# Does a sloping inhibitor edge change the thickness at which an ALD film closes over a blocked line?

**Question**

I am modelling atomic layer deposition of Al₂O₃ on both sides of a Cu line covered by a thiol layer of thickness $b$ = 2 nm. The line has width $w$ = 20 nm and defines the opening in the film. With vertical thiol edges, a film of thickness $h>b$ spreads sideways by $h-b$, so the opening closes at $h=b+w/2$ = 12 nm. Where does the vertical edge enter this result, and how much changes if the edge slopes?

**Answer**

The vertical edge fixes both the position of the inhibitor's top corner and the distance the film travels to reach it. A tilt changes the position at first order in the angle, while the distance has no first-order term.

**Premises**

Take a cross-section of a long straight line, with $x$ across it and $z$ upward. The Cu surface occupies $0<x<w$ at $z=0$, flush with the growth surface on either side. The inhibitor is rigid and impermeable, has a flat top at $z=b$, and nucleates no film.

Treat the film as a continuum whose exposed surface advances along its normal at the same rate everywhere, and let $h$ be its thickness far from the line. By Huygens' construction, the film then consists of the points that can be reached from the growth surface by a path of length at most $h$ that avoids the inhibitor and the Cu.

**Where the assumption enters**

Let the inhibitor's top left corner be $C=(x_C,b)$, and let $s$ be the length of the shortest path from the growth surface to $C$.

Consider any path from the left to a point with $x\ge x_C$ and $z\ge b$. It first reaches the level $z=b$ at some $x'\le x_C$, after a length $\ell$. Continuing horizontally would lead to $C$, so $\ell+x_C-x'\ge s$. The rest of the path is at least $x-x'$ long, so the total is at least $s+x-x_C$. The shortest path to $C$, continued along the inhibitor's top, attains this bound.

For $h\ge s$, the film above the inhibitor therefore reaches furthest along its top, to $x=L$ with

$$L=h-\delta,\qquad \delta=s-x_C .$$

Each edge has its own delay $\delta$, defined on the right by reflection. Provided both fronts have passed their corners, the remaining gap $g$ and the closing thickness $h_c$ are

$$g=2(h_c-h),\qquad h_c=\frac{w}{2}+\frac{\delta_{\rm left}+\delta_{\rm right}}{2}.$$

A vertical edge has $x_C=0$ and $s=b$. Hence $\delta=b$, which gives your $L=h-b$ and $h_c=b+w/2$.

**Dropping it**

Keep the edge straight, with its foot at the Cu boundary, and tilt it by $\theta$ from the vertical. Angles in formulas are in radians, with $|\theta|<\pi/2$. Positive $\theta$ means that the edge recedes over the Cu, and negative $\theta$ that it overhangs the growth surface. In both cases $x_C=b\tan\theta$.

For a receding edge, the point of the growth surface nearest to $C$ is the foot, so $s=b\sec\theta$. For an overhang it lies directly below $C$, so $s=b$. Thus

$$\delta(\theta)=\begin{cases}b(\sec\theta-\tan\theta), & \theta\ge0,\\ b(1-\tan\theta), & \theta\le0.\end{cases}$$

The first branch expands as $b(1-\theta+\theta^2/2+\dots)$ and the second as $b(1-\theta)+O(\theta^3)$. They share the linear term, so the first correction is

$$\boxed{L\simeq h-b+b\theta,\qquad h_c\simeq b+\frac{w}{2}-\frac{b}{2}\left(\theta_{\rm left}+\theta_{\rm right}\right)}$$

The shift of $h_c$ is independent of $w$.

If the whole layer is sheared to the right, then $\theta_{\rm left}=\theta>0$ and $\theta_{\rm right}=-\theta$, and the linear terms cancel:

$$h_c=\frac w2+\frac b2(1+\sec\theta)\simeq b+\frac w2+\frac{b\theta^2}{4}.$$

The fronts then meet to the right of the line's centre, displaced by

$$\frac{\delta_{\rm right}-\delta_{\rm left}}{2}=\frac b2(1+2\tan\theta-\sec\theta)\simeq b\theta .$$

**Size in your geometry**

Take an assumed tilt of magnitude 20°, so that the following numbers belong to this model edge. The closing thickness, its shift and the gap use the unexpanded $\delta(\theta)$.

| Edges | $h_c$ (nm) | Shift of $h_c$ (nm) | First-order shift (nm) | Gap at $h$ = 10 nm (nm) |
|---|---|---|---|---|
| Both vertical | 12.00 | 0 | 0 | 4.00 |
| Both receding | 11.40 | -0.60 | -0.70 | 2.80 |
| Both overhanging | 12.73 | 0.73 | 0.70 | 5.46 |
| Sheared | 12.06 | 0.06 | 0 | 4.13 |

In the sheared case the meeting point moves by 0.66 nm.

Two receding edges lower the closing thickness by 5.0%. The gap changes by twice the shift of $h_c$, so at $h$ = 10 nm the same edges narrow it by 30%.

For a receding edge the delay can be written as $\delta=b\cos\theta/(1+\sin\theta)$, which lies between $0$ and $b$. For any pair of straight receding edges that leave a flat top, $h_c$ therefore lies between $w/2$ = 10 nm and $b+w/2$ = 12 nm, and the slope lowers it by less than 16.7% of the vertical-edge value.

Inserting the unexpanded delay $\delta(\theta)$ into $h_c$ gives the closing thickness plotted here against the magnitude of the tilt, for $b$ = 2 nm and $w$ = 20 nm, together with the first-order lines. Two receding edges lower $h_c$ by less than the first-order term predicts and keep it above $w/2$, whereas two overhanging edges raise it by more than that term predicts. For the sheared layer the linear terms cancel, so its curve leaves the vertical-edge value with zero slope.

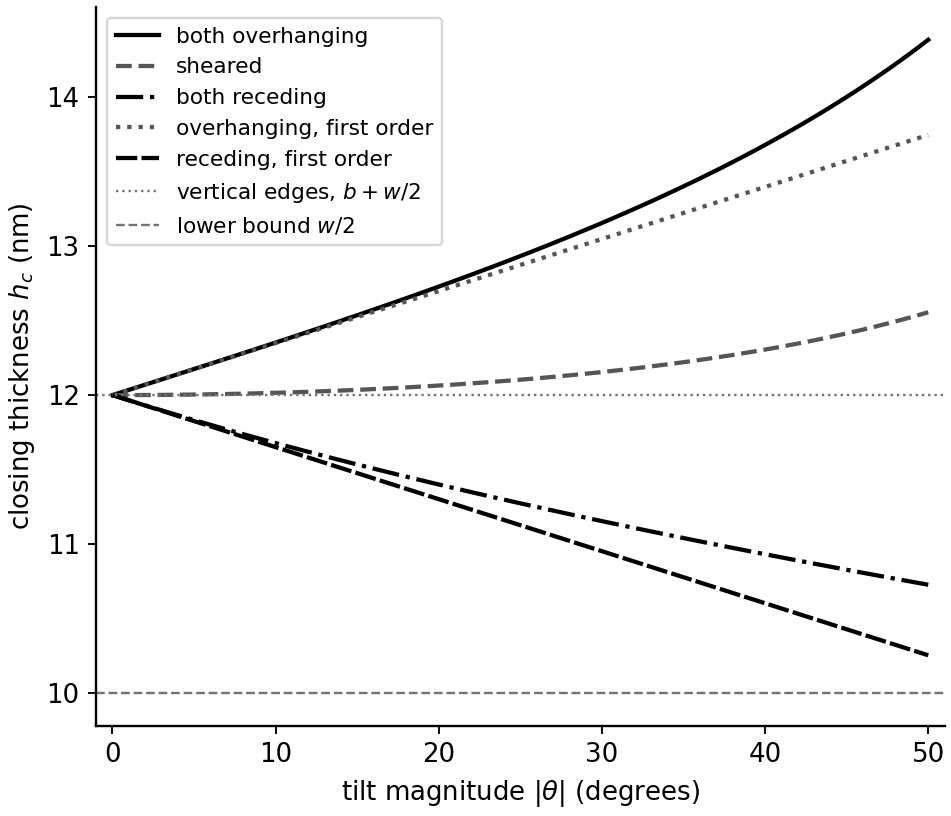

